\section*{A leak-rate bound from a record with no leaks}

A set of $J$ exhaust joints is watched for leaks, joint $j$ for a time $t_j$. The total exposure is
\begin{equation}
E=\sum_{j=1}^{J} t_j ,
\label{eq:exposure}
\end{equation}
in joint-years when the times are in years. The record shows no leak. Its point estimate of the leak rate, the count divided by $E$, is therefore zero, yet a positive rate can also produce an empty record. The aim is an upper confidence bound on the rate $\lambda$ per joint at a chosen level $C$, with $0<C<1$. The result to be derived is
\begin{equation}
\lambda_U=\frac{-\ln(1-C)}{E}.
\label{eq:result}
\end{equation}
At each heading ``Predict'', cover the lines below it and write down your own answer before reading on.

\subsection*{Premises}

\begin{enumerate}
\item Each joint leaks as a Poisson process with the same constant rate $\lambda\ge 0$. Counts in disjoint time intervals are independent. An interval of short length $h$ contains one leak with probability $\lambda h+o(h)$ and more than one with probability $o(h)$, wherever the interval lies. Here $o(h)$ is a quantity with $o(h)/h\to 0$ as $h\to 0$.
\item Different joints leak independently of one another.
\item The times $t_j$ are fixed before the watch begins and do not depend on what is seen. Their sum $E$ is positive.
\item Every leak is detected and counted once. A repair takes no time out of the exposure and leaves the rate unchanged.
\end{enumerate}

\subsection*{Step 1: one joint}

Let $p_k(t)$ be the probability that one joint has leaked exactly $k$ times by time $t$. Start with $k=0$. To be free of leaks at $t+h$, the joint must be free of leaks up to $t$ and also during the next interval $h$.

\paragraph{Predict.} How does $p_0(t+h)$ follow from $p_0(t)$?

\medskip
The two intervals are disjoint, so their probabilities multiply:
\begin{equation}
p_0(t+h)=p_0(t)\,\bigl[1-\lambda h+o(h)\bigr].
\label{eq:balance0}
\end{equation}
Subtract $p_0(t)$, divide by $h$ and let $h\to 0$. The same balance over the interval from $t-h$ to $t$ gives the same derivative from the left. Hence
\begin{equation}
\frac{dp_0}{dt}=-\lambda p_0,\qquad p_0(0)=1,
\label{eq:ode0}
\end{equation}
and the solution is $p_0(t)=e^{-\lambda t}$.

For $k\ge 1$ there are two routes to $k$ leaks at $t+h$ whose probabilities matter at first order in $h$: $k$ leaks already and none in the new interval, or $k-1$ leaks already and one in the new interval. The other routes need more than one leak in the new interval and contribute $o(h)$. The same limit gives
\begin{equation}
\frac{dp_k}{dt}=\lambda\,(p_{k-1}-p_k),\qquad p_k(0)=0 .
\label{eq:odek}
\end{equation}
Write $p_k=e^{-\lambda t}q_k$. The terms in $-\lambda p_k$ cancel, leaving $dq_k/dt=\lambda q_{k-1}$ with $q_0=1$ and $q_k(0)=0$. Integrating once for each $k$ gives $q_1=\lambda t$, $q_2=(\lambda t)^2/2$ and, by induction, $q_k=(\lambda t)^k/k!$. Therefore
\begin{equation}
p_k(t)=e^{-\lambda t}\,\frac{(\lambda t)^k}{k!}.
\label{eq:poisson1}
\end{equation}

\subsection*{Step 2: all joints together}

Let $N$ be the total number of leaks on all joints.

\paragraph{Predict.} The joints may have been watched for different times. Which combination of the $t_j$ will the distribution of $N$ contain?

\medskip
Use the generating function of the count on joint $j$. With (\ref{eq:poisson1}) and the exponential series,
\begin{equation}
G_j(s)=\sum_{k=0}^{\infty}p_k(t_j)\,s^k=e^{-\lambda t_j}e^{\lambda t_j s}=e^{\lambda t_j(s-1)} .
\label{eq:pgf}
\end{equation}
Because the joints are independent, the generating function of the sum of their counts is the product of the separate functions:
\begin{equation}
G(s)=\prod_{j=1}^{J}e^{\lambda t_j(s-1)}=e^{\lambda E(s-1)} .
\label{eq:pgfprod}
\end{equation}
The coefficient of $s^n$ in $G(s)$ is the probability of $n$ leaks in total. Expanding (\ref{eq:pgfprod}) gives
\begin{equation}
\Pr(N=n)=e^{-\mu}\frac{\mu^n}{n!},\qquad \mu=\lambda E .
\label{eq:poissonN}
\end{equation}
The times enter through their sum alone. In particular, the probability of an empty record is
\begin{equation}
\Pr(N=0)=e^{-\lambda E}.
\label{eq:zero}
\end{equation}

\subsection*{Step 3: what the bound must do}

A confidence bound is a rule fixed before the data are seen. It assigns a number $U(n)$ to each possible count $n$. The rate $\lambda$ is a fixed unknown, while the count $N$ is random, so $U(N)$ is random too. The rule has confidence level $C$ if
\begin{equation}
\Pr\bigl(U(N)\ge\lambda\bigr)\ge C\qquad\mbox{for every }\lambda\ge 0 .
\label{eq:coverage}
\end{equation}
Equivalently, the probability that the bound falls below the true rate is at most $1-C$, whatever that rate is. This is a statement about the rule. It assigns no probability to values of $\lambda$, and no prior distribution for $\lambda$ has been used.

\subsection*{Step 4: a floor for the zero-count bound}

Now ask how small $U(0)$ may be.

\paragraph{Predict.} Suppose somebody proposes a value $U(0)=u$ smaller than $\lambda_U$ in (\ref{eq:result}). For which true rates does the proposal fail?

\medskip
Choose a rate $\lambda$ that is positive, larger than $u$ and smaller than $\lambda_U$. Such a rate exists because $\lambda_U>0$ and $u<\lambda_U$. If this is the true rate, an empty record makes the rule report $u<\lambda$, which is a miss. The probability of a miss is thus at least the probability of an empty record:
\begin{equation}
\Pr\bigl(U(N)<\lambda\bigr)\ge e^{-\lambda E}>e^{-\lambda_U E}=1-C .
\label{eq:floor}
\end{equation}
The strict inequality holds because the exponential decreases with $\lambda$, and the last equality is (\ref{eq:result}) rearranged. The miss probability exceeds $1-C$, which contradicts (\ref{eq:coverage}). Every rule with confidence level $C$ therefore satisfies
\begin{equation}
U(0)\ge\frac{-\ln(1-C)}{E}.
\label{eq:floorresult}
\end{equation}

\subsection*{Step 5: a rule that reaches the floor}

It remains to show that some valid rule has equality in (\ref{eq:floorresult}). Condition (\ref{eq:coverage}) concerns all counts, so the rule must be specified for $n\ge 1$ as well. Define the probability of at most $n$ leaks,
\begin{equation}
F_n(\mu)=\sum_{k=0}^{n}e^{-\mu}\frac{\mu^k}{k!} .
\label{eq:cdf}
\end{equation}

\paragraph{Predict.} Does $F_n$ rise or fall as the expected count $\mu$ grows? Differentiate the sum and look for cancellation.

\medskip
The derivative of the term with $k\ge 1$ is $e^{-\mu}\mu^{k-1}/(k-1)!-e^{-\mu}\mu^k/k!$, and that of the term with $k=0$ is $-e^{-\mu}$. In the sum, the positive part of each term cancels the negative part of the term before it. The last negative part survives:
\begin{equation}
\frac{dF_n}{d\mu}=-e^{-\mu}\frac{\mu^n}{n!}<0\qquad(\mu>0).
\label{eq:derivative}
\end{equation}
Moreover $F_n(0)=1$, and $F_n(\mu)\to 0$ as $\mu\to\infty$, since the exponential overcomes the polynomial. A continuous, strictly falling function from 1 to 0 takes the value $1-C$ once. Call that point $\mu_n$ and define the rule by
\begin{equation}
F_n(\mu_n)=1-C,\qquad U(n)=\frac{\mu_n}{E}.
\label{eq:rule}
\end{equation}

Now test its coverage. Fix the true rate and set $\mu=\lambda E$. The rule misses at count $n$ when $\mu_n<\mu$. Because $F_n$ falls strictly, this is the same as
\begin{equation}
F_n(\mu)<F_n(\mu_n)=1-C .
\label{eq:miss}
\end{equation}

\paragraph{Predict.} At fixed $\mu$, which counts satisfy (\ref{eq:miss}): the low ones, the high ones or a scattered set?

\medskip
At fixed $\mu$, $F_n(\mu)$ does not decrease when $n$ grows, because each further term is nonnegative, and it tends to 1. The counts that cause a miss are therefore either none at all or a finite run $0,1,\dots,m$. In the first case the miss probability is zero. In the second it is
\begin{equation}
\Pr(N\le m)=F_m(\mu)<1-C ,
\label{eq:missprob}
\end{equation}
because $m$ itself satisfies (\ref{eq:miss}). In both cases the miss probability is below $1-C$, so (\ref{eq:coverage}) holds for every $\lambda\ge 0$.

For an empty record, (\ref{eq:rule}) reads $e^{-\mu_0}=1-C$. Taking logarithms and dividing by $E$ gives
\begin{equation}
U(0)=\frac{\mu_0}{E}=\frac{-\ln(1-C)}{E}=\lambda_U .
\label{eq:final}
\end{equation}
This is (\ref{eq:result}). Together with the floor (\ref{eq:floorresult}), it shows that $\lambda_U$ is the smallest value that a rule of confidence level $C$ can report after zero leaks.

\subsection*{Step 6: two consequences}

\textbf{Exposure needed for a target.} Suppose the bound after an empty record is to be no larger than a target rate $\lambda_*>0$. Setting $\lambda_U\le\lambda_*$ in (\ref{eq:result}) and solving for the exposure gives
\begin{equation}
E\ge\frac{-\ln(1-C)}{\lambda_*}.
\label{eq:target}
\end{equation}
Halving the target doubles the leak-free exposure required.

\textbf{Leaks in a further period.} Let the same premises hold for a further exposure $E'$. By (\ref{eq:zero}), the probability of at least one leak in it is
\begin{equation}
g(\lambda)=1-e^{-\lambda E'} .
\label{eq:future}
\end{equation}

\paragraph{Predict.} After an empty record of exposure $E$, what is the upper bound on $g$ for a further exposure of the same size?

\medskip
The function $g$ rises strictly with $\lambda$ when $E'>0$. The statements $\lambda\le U(N)$ and $g(\lambda)\le g(U(N))$ are therefore equivalent and have the same probability. Thus $g(U(N))$ is an upper bound on $g(\lambda)$ at level $C$, and after zero leaks it equals
\begin{equation}
g(\lambda_U)=1-(1-C)^{E'/E}.
\label{eq:futurebound}
\end{equation}
For $E'=E$ this is $C$ itself. A leak-free record thus leaves room, at level $C$, for a leak probability as large as $C$ in an equal further exposure.

\subsection*{Numerical illustration}

Take 400 dry-pump exhaust joints, each observed for 2 years with no leak, and a confidence level $C=0.95$.

\paragraph{Predict.} Estimate the exposure and the bound before reading the values.

\medskip
The exposure is
\begin{equation}
E=400\times 2=800\ \mbox{joint-years}.
\label{eq:numE}
\end{equation}
The numerator of (\ref{eq:result}) is $-\ln(0.05)=2.996$. The upper bound is therefore
\begin{equation}
\lambda_U=3.745\ \mbox{leaks per thousand joint-years}.
\label{eq:numbound}
\end{equation}
Replacing the numerator by 3 gives the short form $3/E$, here 3.750 leaks per thousand joint-years. It lies above $\lambda_U$ by 0.14 percent, so at this level the rounding is on the cautious side.

Step 5 places the bound $U(n)$ at the rate where the probability $F_n(\lambda E)$ of at most $n$ leaks has fallen to $1-C$; the plot shows this probability for $n=0$, 1 and 2, with $E=800$ joint-years and $C=0.95$ held fixed. The curve for an empty record reaches that level first, at $\lambda_U$. With one or two leaks on the record the crossing moves up to 5.93 or 7.87 leaks per thousand joint-years.

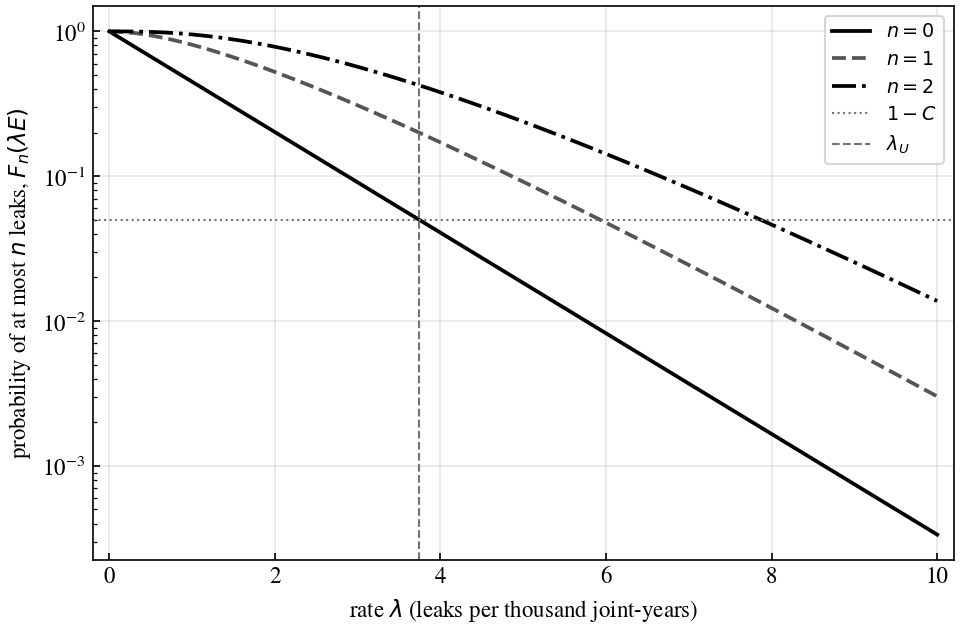

For the whole set of joints, the bound on the total leak rate is $J\lambda_U=1.50$ leaks per year. For one further year of all the joints, $E'/E=1/2$, and (\ref{eq:futurebound}) bounds the probability of at least one leak by 0.776.